# Centre-to-edge radical depletion in a barrel asher

## 1. Premises and conventions

Two coaxial wafers of radius $R$ face each other across a gap $s$. Cylindrical coordinates: $0\le r\le R$, $-s/2\le z\le s/2$, with $z=0$ at mid-gap. $n(r,z)$ is the number density of oxygen atoms, the stripping radicals.

1. Steady state, with rotational symmetry about the wafer axis.
2. The gas in the gap is at rest and isothermal. Radicals are dilute and move by diffusion with constant coefficient $D$. The mean free path is small compared with $s$.
3. Radicals are neither produced nor lost in the gas between the wafers.
4. Both facing surfaces consume radicals with net flux $k\,n$, where $n$ is taken at the surface. The surface speed $k>0$ is the same everywhere.
5. The gas outside the stack holds the density at the gap entrance at $n(R,z)=n_R$.
6. The local strip rate is proportional to the local consumed flux, with the same factor everywhere on the wafer.

Premises 1–5 give the boundary-value problem

$$\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2 n}{\partial z^2}=0,\qquad \mp D\,\frac{\partial n}{\partial z}\Big|_{z=\pm s/2}=k\,n\big|_{z=\pm s/2},\qquad n(R,z)=n_R .$$

**Uniqueness and symmetry.** Let $w$ be the difference of two solutions. It vanishes at $r=R$. Multiplying $\nabla^2w=0$ by $w$ and integrating by parts over the gap gives

$$D\int|\nabla w|^2\,dV+k\int_{\text{faces}}w^2\,dA=0 .$$

Both terms are non-negative, so $w=0$. The problem is unchanged by $z\to-z$, hence $n$ is even in $z$. Both surfaces see the same density $n_w(r)=n(r,\pm s/2)$.

## 2. Averaging across the gap

Define $N(r)=\frac1s\int_{-s/2}^{s/2}n\,dz$. Averaging the diffusion equation over $z$:

$$\frac{D}{r}\frac{d}{dr}\!\left(r\frac{dN}{dr}\right)+\frac Ds\left[\frac{\partial n}{\partial z}\right]_{-s/2}^{s/2}=0 .$$

The surface conditions make the bracket equal to $-2kn_w/D$. Therefore

$$\frac{D}{r}\frac{d}{dr}\!\left(r\frac{dN}{dr}\right)=\frac{2k}{s}\,n_w .$$

The factor 2 counts the two consuming surfaces.

**Thin-gap closure:** set $n_w=N$. Section 4 proves that the result is the limit of the full solution for

$$b\equiv\frac{ks}{2D}\to0 .$$

With the closure,

$$\frac1r\frac{d}{dr}\!\left(r\frac{dN}{dr}\right)=\frac{N}{L^2},\qquad L=\sqrt{\frac{Ds}{2k}} .$$

## 3. Radial solution

Put $\rho=r/L$ and try $N=\sum_{j\ge0}a_j\rho^{2j}$. Since

$$\frac1\rho\frac{d}{d\rho}\!\left(\rho\frac{d\rho^{2j}}{d\rho}\right)=4j^2\rho^{2j-2},$$

matching powers gives $a_j=a_{j-1}/(4j^2)$, so

$$N=a_0\sum_{j=0}^{\infty}\frac{(\rho/2)^{2j}}{(j!)^2}=a_0I_0(\rho).$$

The second independent solution, $K_0(\rho)$, diverges logarithmically at $\rho=0$ and is excluded because the density is finite on the axis. The edge condition $N(R)=n_R$ fixes $a_0$:

$$\boxed{\frac{n(r)}{n(R)}=\frac{I_0(r/L)}{I_0(R/L)}}$$

By premise 6 the strip rate $v$ follows the density at the surface. With $I_0(0)=1$,

$$\boxed{\frac{v(0)}{v(R)}=\frac{1}{I_0(R/L)}}$$

**Balance check.** Using $I_0'=I_1$, the inflow through the gap entrance is

$$2\pi Rs\,D\,N'(R)=2\pi Rs\,\frac{D\,n_R}{L}\,\frac{I_1(R/L)}{I_0(R/L)} .$$

Using $\int_0^X\rho I_0(\rho)\,d\rho=XI_1(X)$, the consumption on both surfaces is

$$2k\int_0^R N\,2\pi r\,dr=4\pi k\,n_R\,RL\,\frac{I_1(R/L)}{I_0(R/L)} .$$

They are equal because $sD/L=2kL$.

## 4. Proof of the thin-gap limit

The function $\cos(qz)\,I_0(qr)$ satisfies the full diffusion equation: the radial part contributes $+q^2$ and the axial part $-q^2$. Write $q=2x/s$. The surface condition $Dq\sin x=k\cos x$ becomes

$$x\tan x=b .$$

On each interval $\big((m-1)\pi,\,(m-1)\pi+\pi/2\big)$, $m=1,2,\dots$, the left side rises from 0 to $\infty$, so each interval holds one root $x_m$. There are no other positive roots, since $\tan x\le0$ or is undefined elsewhere.

The cosines $\cos(2x_mz/s)$ are the even eigenfunctions of a regular Sturm–Liouville problem, hence orthogonal and complete for even functions. Expanding the constant edge density, with $\zeta=2z/s$, gives the coefficients

$$C_m=\frac{\int_0^1\cos(x_m\zeta)\,d\zeta}{\int_0^1\cos^2(x_m\zeta)\,d\zeta}=\frac{2\sin x_m}{x_m+\sin x_m\cos x_m}.$$

At the wafer surface, for $r<R$,

$$\frac{n_w(r)}{n_R}=\sum_{m=1}^{\infty}A_m\frac{I_0(2x_mr/s)}{I_0(2x_mR/s)},\qquad A_m=C_m\cos x_m=\frac{\sin2x_m}{x_m+\sin x_m\cos x_m}.$$

Now let $b\to0$ with $r/L$ and $R/L$ fixed.

- **Terms $m\ge2$.** From $x_m\tan x_m=b$, $\sin2x_m=2b\cos^2x_m/x_m\le2b/x_m$. The denominator of $A_m$ exceeds $x_m$, because $\sin x_m\cos x_m>0$. Hence $0<A_m\le2b/x_m^2$. The ratio of Bessel functions is at most 1, because $I_0$ increases. With $x_m>(m-1)\pi$, these terms add up to at most
$$\sum_{j=1}^{\infty}\frac{2b}{\pi^2j^2}=\frac b3\to0 .$$
- **Term $m=1$.** Here $x_1\to0$, so $A_1\to1$ and $x_1^2/b=x_1/\tan x_1\to1$. From the definitions, $L=s/(2\sqrt b)$, hence $2x_1r/s=(x_1/\sqrt b)\,r/L\to r/L$.

The series therefore tends to $I_0(r/L)/I_0(R/L)$, which proves the closure in this limit.

## 5. Dependence on the process parameters

The controlling number is

$$X=\frac RL,\qquad X^2=\frac{2kR^2}{Ds}.$$

For small $X$, the series of $I_0$ gives

$$\frac{v(0)}{v(R)}=1-\frac{X^2}{4}+O(X^4)=1-\frac{kR^2}{2Ds}+O(X^4).$$

At fixed temperature and composition, Chapman–Enskog theory for a dilute gas gives $D\propto1/p$. At fixed $k$, then, $X^2\propto pR^2/s$. Since $I_0$ increases with $X$, higher pressure or larger wafers lower the centre-to-edge ratio, and wider spacing raises it.

## 6. Surface speed from a loss probability

Let each radical striking the surface be lost with probability $\gamma$. Take the incoming and the returning radicals as half-Maxwellians at the gas temperature $T$, with mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$ and atomic mass $m$. A half-Maxwellian of density $n_\pm$ carries the flux $n_\pm\bar v/2$.

Let $J$ be the incoming flux. The returning flux is $(1-\gamma)J$, and the surface density is the sum of both parts:

$$n_w=\frac{2J}{\bar v}+\frac{2(1-\gamma)J}{\bar v}=\frac{2(2-\gamma)J}{\bar v}.$$

The net flux is $\gamma J=k\,n_w$, so

$$k=\frac{\gamma\bar v}{2(2-\gamma)} .$$

## 7. Numerical illustration

Model system: wafers of diameter 150 mm at a spacing of 10 mm in oxygen at 0.5 Torr, with resist on both facing surfaces. Assumed parameters:

- gas temperature $T=$ 400 K;
- loss probability $\gamma=$ 0.001;
- diffusion coefficient 300 cm²/s at 1 Torr and this temperature.

The atomic mass is 16 amu. The formulas give, in order:

| Quantity | Value |
|---|---|
| $D$ at the process pressure | 600 cm²/s |
| $\bar v$ | 728 m/s |
| $k$ | 18.2 cm/s |
| $L=\sqrt{Ds/(2k)}$ | 40.6 mm |
| $X=R/L$ | 1.85 |
| $b=ks/(2D)$ | 0.0152 |
| $v(0)/v(R)=1/I_0(X)$ | 0.487 |

**Premise check.** Defining the mean free path by $D=\lambda\bar v/3$ gives $\lambda=$ 0.247 mm, less than a tenth of the spacing.

**Closure check.** The root $x_1=$ 0.123 of $x\tan x=b$ gives a first series term of 0.486 at the wafer centre. The thin-gap ratio differs from it by 0.19 %. The terms $m\ge2$ add at most $(b/3)/I_0(2\pi R/s)=$ 3.0 × 10⁻²².

In this model the wafer centre strips at 48.7 % of the edge rate.

Pressure $p$ is varied in the plot of the thin-gap ratio $v(0)/v(R)$, with one curve for each of the spacings 5, 10 and 20 mm. Held fixed are the wafer diameter of 150 mm, $T=$ 400 K, $\gamma=$ 0.001 and the product $Dp=$ 300 cm² Torr/s. The ratio falls with rising pressure on every curve, and at each pressure the wider spacing gives the more uniform strip.

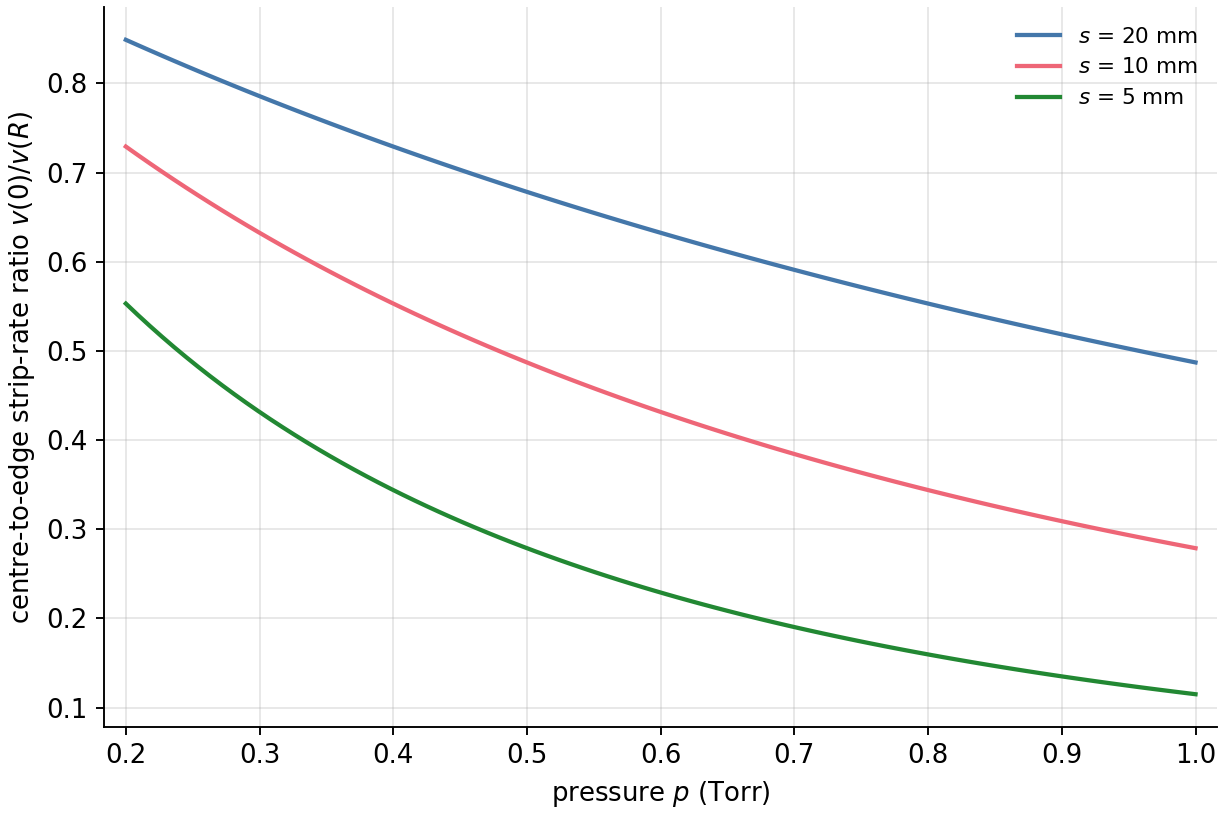

